Hyperdynamics: one boost for all exits, unchanged branching ratios

Conventions. k_B is Boltzmann's constant, T the temperature and β = 1/(k_B T). The atoms move classically. A state A is a region of configuration space around an energy minimum. Its boundary contains exits S_1, S_2, …, and exit S_j leads to neighbour state j. Any remaining part of the boundary reflects the trajectory. V is the potential energy. The bias ΔV depends on positions alone and is added to V inside A. A subscript b marks the system with potential V + ΔV.

Transition-state theory (TST) enters through two premises, for the unbiased and the biased system alike. First, positions and velocities inside A follow the Boltzmann distribution before an escape. Second, each outward crossing of S_j is one completed escape to state j.

PROBLEM 1. The rate through one exit

Use mass-scaled coordinates q_i = √m_i x_i. Derive the TST rate r_j through exit S_j.

Solution. In these coordinates the kinetic energy is half the sum of the squared velocities. The velocity component w normal to the exit therefore has a Gaussian distribution with mean zero and variance k_B T. The outward flux per unit density is

∫_0^∞ w exp(−w²/(2k_B T)) / √(2πk_B T) dw = √(k_B T/(2π)).

The probability density at a point of the exit is exp(−βV)/Z, with Z = ∫_A exp(−βV) dq. Multiplying density by flux and integrating over the exit gives

r_j = √(k_B T/(2π)) · ∫_{S_j} exp(−βV) dS / Z.

The numerator belongs to the exit. The denominator Z belongs to the whole state and is shared by all exits.

PROBLEM 2. Adding the bias

Let ΔV ≥ 0 inside A and ΔV = 0 on every exit. Find the biased rates and the branching ratios.

Solution. Replace V by V + ΔV in the result of Problem 1. The bias is a function of position, so the velocity factor stays the same. On S_j the bias is zero, so the surface integral stays the same too. What changes is the denominator, which becomes Z_b = ∫_A exp(−β(V + ΔV)) dq. Hence

r_j,b = B r_j, with B = Z/Z_b.

To write B as an average over the biased system, insert exp(βΔV) exp(−βΔV) = 1 into Z:

B = ∫_A exp(βΔV) exp(−β(V + ΔV)) dq / Z_b = ⟨exp(βΔV)⟩_b.

B carries no exit index. The probability that the next escape uses exit j is therefore

p_j,b = B r_j / Σ_i B r_i = r_j / Σ_i r_i = p_j.

The condition ΔV ≥ 0 makes each weight exp(βΔV) at least 1, so B ≥ 1. If the largest bias in A is D, then B ≤ exp(βD).

B belongs to one state. Another state A′ has its own Z and Z_b, and hence its own boost B′. A sequence of states keeps its probability, because that probability is a product of branching ratios and each ratio is taken within a single state.

PROBLEM 3. What the zero on the exits protects

Suppose the bias does not vanish on the exits. How do rates and ratios change?

Solution. The surface integral now changes as well. Define the leak factor

L_j = ∫_{S_j} exp(−β(V + ΔV)) dS / ∫_{S_j} exp(−βV) dS.

Then r_j,b = B L_j r_j, and the ratio of two rates becomes

r_i,b / r_j,b = (L_i/L_j) · (r_i/r_j).

If ΔV has the constant value u_j on S_j, then L_j = exp(−βu_j). Two cases follow.

(a) Different values u_i ≠ u_j falsify the branching ratio by the factor exp(−β(u_i − u_j)).

(b) One common value u on all exits keeps the ratios, but the acceleration is then B exp(−βu) instead of B. A clock that multiplies time by B overstates the mean escape time by exp(βu).

With ΔV = 0 on every exit all L_j equal 1, and both errors vanish.

PROBLEM 4. The physical clock and its noise

A biased run advances in steps Δt. Show that the sum

t = Σ Δt exp(βΔV)

over the steps in A gives the physical residence time in the statistical sense. Find the relative error of the boost estimated from n independent samples.

Solution. Let r = Σ_j r_j be the total unbiased rate. Under the TST premises the biased residence time t_b is exponentially distributed with rate B r. For small steps the sum is the time integral of the weight W = exp(βΔV) along the trajectory.

Take first a residence long enough for the time average of W to equal its biased-ensemble average B. Then t = B t_b, and the probability that t exceeds s is

P(t > s) = P(t_b > s/B) = exp(−B r s/B) = exp(−r s).

This is the residence-time distribution of the unbiased state. Its mean is 1/r.

If single residences are shorter, pool many visits to the same state. When the pooled positions follow the biased Boltzmann distribution, the summed clock is B times the summed biased time. The mean per visit is B · 1/(B r) = 1/r again. The correct mean is then a property of the pool, while a single reading of t carries the noise of W.

For this noise, note that W² exp(−β(V + ΔV)) = exp(−β(V − ΔV)). With Z₋ = ∫_A exp(−β(V − ΔV)) dq this gives ⟨W²⟩_b = Z₋/Z_b. The relative variance of W is

s² = ⟨W²⟩_b/B² − 1 = Z₋ Z_b/Z² − 1,

and the mean of n independent samples has the relative standard error s/√n.

PROBLEM 5. A solvable edge atom

An atom of mass m sits at a straight island edge. Let x run along the edge and y away from the island. The state is the square |x| ≤ a/2, |y| ≤ a/2 with

V = E₁ sin²(πx/a) + E₂ sin²(πy/a).

The sides x = ±a/2 are exits for hops along the edge. The side y = +a/2 is the exit to the terrace. The side y = −a/2 faces the island and reflects. The bias is

ΔV = D cos²(πx/a) cos²(πy/a), with 0 < D < E₁ ≤ E₂.

Find the rates and the boost.

Solution. Write e₁ = βE₁, e₂ = βE₂ and d = βD. The integral needed is

G(q) = ∫_{−1/2}^{1/2} exp(−q sin²πu) du = exp(−q/2) I₀(q/2),

which follows from sin²πu = (1 − cos 2πu)/2. Here I₀ is the modified Bessel function of order zero.

Rates. In ordinary coordinates the velocity factor is c = √(k_B T/(2πm)). For the exit x = a/2 the surface integral is exp(−e₁) a G(e₂), and the state integral is a² G(e₁) G(e₂). The factor G(e₂) cancels. The rate in each direction along the edge is

r_edge = (c/a) exp(−e₁)/G(e₁) = (c/a) exp(−e₁/2)/I₀(e₁/2).

In the same way the rate to the terrace is

r_out = (c/a) exp(−e₂/2)/I₀(e₂/2).

Shape of the biased well. The bias contains a cosine that is zero on each side of the square, so it vanishes on all exits. With X = sin²(πx/a) and Y = sin²(πy/a),

V + ΔV = D + (E₁ − D)X + (E₂ − D)Y + D X Y.

All coefficients are positive. The minimum stays at the centre, raised by D, and the energy grows with X and with Y. The bias therefore creates no second minimum inside the state.

Boost. For fixed x, the terms in y have the form (e₂ − d cos²πu) sin²πv, with u = x/a and v = y/a. The y integral is again a G function, and what remains is

Z_b/a² = J(d) = exp(−e₂/2) ∫_{−1/2}^{1/2} exp(−e₁ sin²πu − (d/2) cos²πu) I₀((e₂ − d cos²πu)/2) du.

Thus B = J(0)/J(d), with J(0) = G(e₁) G(e₂). Reversing the sign of the bias gives Z₋/a² = J(−d), so the noise of Problem 4 is s² = J(−d) J(d)/J(0)² − 1.

Low-temperature form. As T → 0 at fixed energies, both state integrals are governed by the quadratic expansion about the centre. The bias lowers the two curvatures in the ratios (E₁ − D)/E₁ and (E₂ − D)/E₂. The Gaussian integrals then give

B exp(−d) → √((1 − D/E₁)(1 − D/E₂)).

The exponential is the gain from raising the floor. The square root is the loss from widening the well.

PROBLEM 6. Ag island edge on Ag(001) at 250 K

Apply the model to an Ag atom at the edge of an Ag island on Ag(001), in an epitaxial silver contact layer. The mass is 107.87 amu. The assumed model parameters are a = 0.29 nm, E₁ = 0.25 eV, E₂ = 0.50 eV and D = 0.15 eV. The edge is straight and long, and each hop moves the atom by a to an equivalent site. The hop directions are independent. Find the physical rates, the boost, the distance travelled before the atom leaves the edge, and the cost of the biased run.

Solution.

Physical rates. Problem 5 gives

r_edge = 1.03 × 10⁷ s⁻¹ in each direction,
r_out = 134 s⁻¹.

The total rate is r = 2r_edge + r_out, so the mean wait for the next escape is 48.7 ns.

Boost. The integral gives B = 542. The low-temperature form gives 559, and the upper bound exp(βD) is 1060. In the biased run the mean wait is 1/(B r) = 89.7 ps. With an assumed time step of 2 fs this takes 4.49 × 10⁴ steps, against 2.43 × 10⁷ steps without bias.

Branching and distance. Departure to the terrace occurs at the constant rate r_out, so its mean waiting time is 1/r_out = 7.45 ms. Edge hops occur at the rate 2r_edge meanwhile. The mean number of hops before departure is

N = 2r_edge/r_out = 1.53 × 10⁵.

For independent steps of length a the root-mean-square distance along the edge is a√N = 113 nm. Both N and this distance are built from a ratio of rates, so the biased run reproduces them. The same fact limits the gain: the run must still pass through N hops on average before one departure. Its biased duration is 1/(B r_out) = 0.0137 ms.

The biased rate of edge hops in one direction is compared with that of departures to the terrace as the bias height D varies, at 250 K with E₁ = 0.25 eV, E₂ = 0.50 eV and the mass and a as above. Both rates rise with D, but their vertical distance on the logarithmic scale stays the same. The common factor B accelerates both exits and leaves their ratio unchanged, at the marked D = 0.15 eV as at every other height shown.

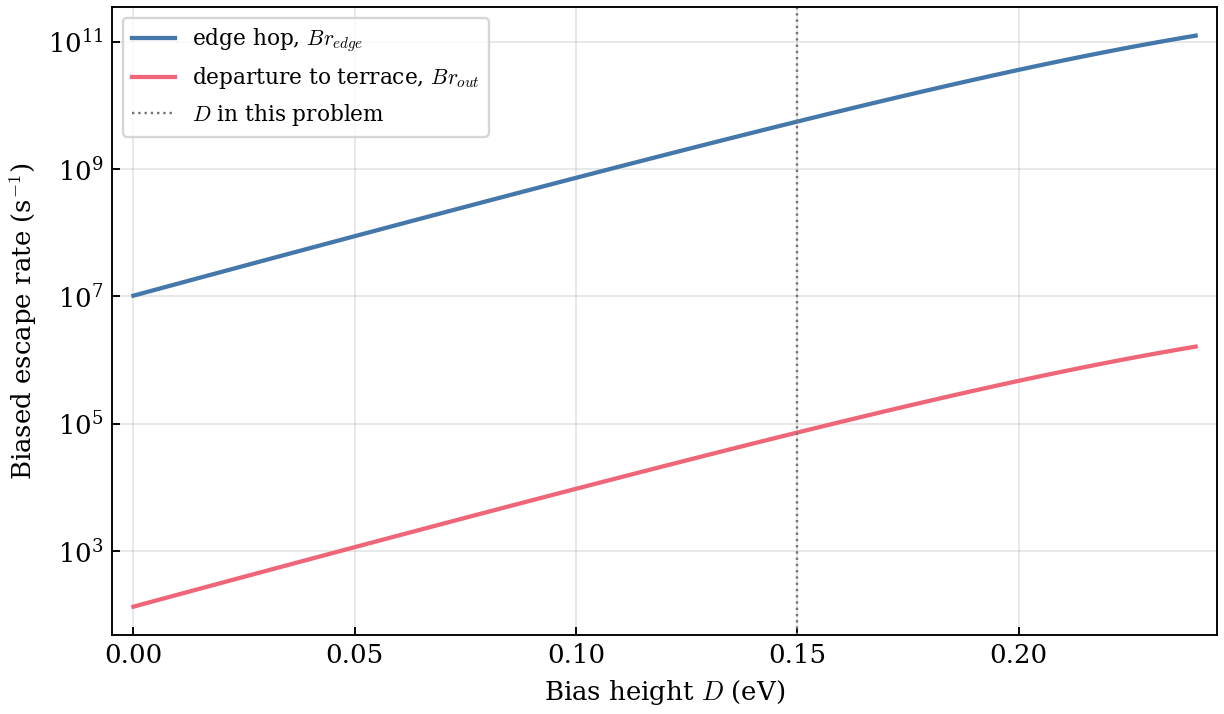

Clock. The relative variance of the weight is s² = 0.338. A relative standard error of 1 percent in B requires s²/(error)² = 3380 independent samples. Near its minimum the biased well has the oscillation period a√(2m/(E₁ − D)) = 1.37 ps along the edge, so a mean biased residence spans 65.4 periods. If one independent sample per period is assumed, the required samples come from 51.7 visits. A single visit does not reach this accuracy, but the pooled clock of Problem 4 does.

Test of a faulty bias. Suppose the bias vanishes on the two edge exits but has the leak factor L_out = exp(−βu) on the terrace exit, with an assumed u = 20 meV. By Problem 3 the departure rate is multiplied by 0.395 relative to the edge-hop rate. The simulated number of hops before departure becomes N/L_out = 3.87 × 10⁵ instead of 1.53 × 10⁵. Multiplying the clock by a constant cannot repair this, because N contains no time.

Result. Within the TST premises, a bias that vanishes on every exit multiplies all escape rates from a state by the same B = ⟨exp(βΔV)⟩_b. The sum of Δt exp(βΔV) restores physical time in the statistical sense, and the branching between edge hops and departures stays that of the unbiased edge.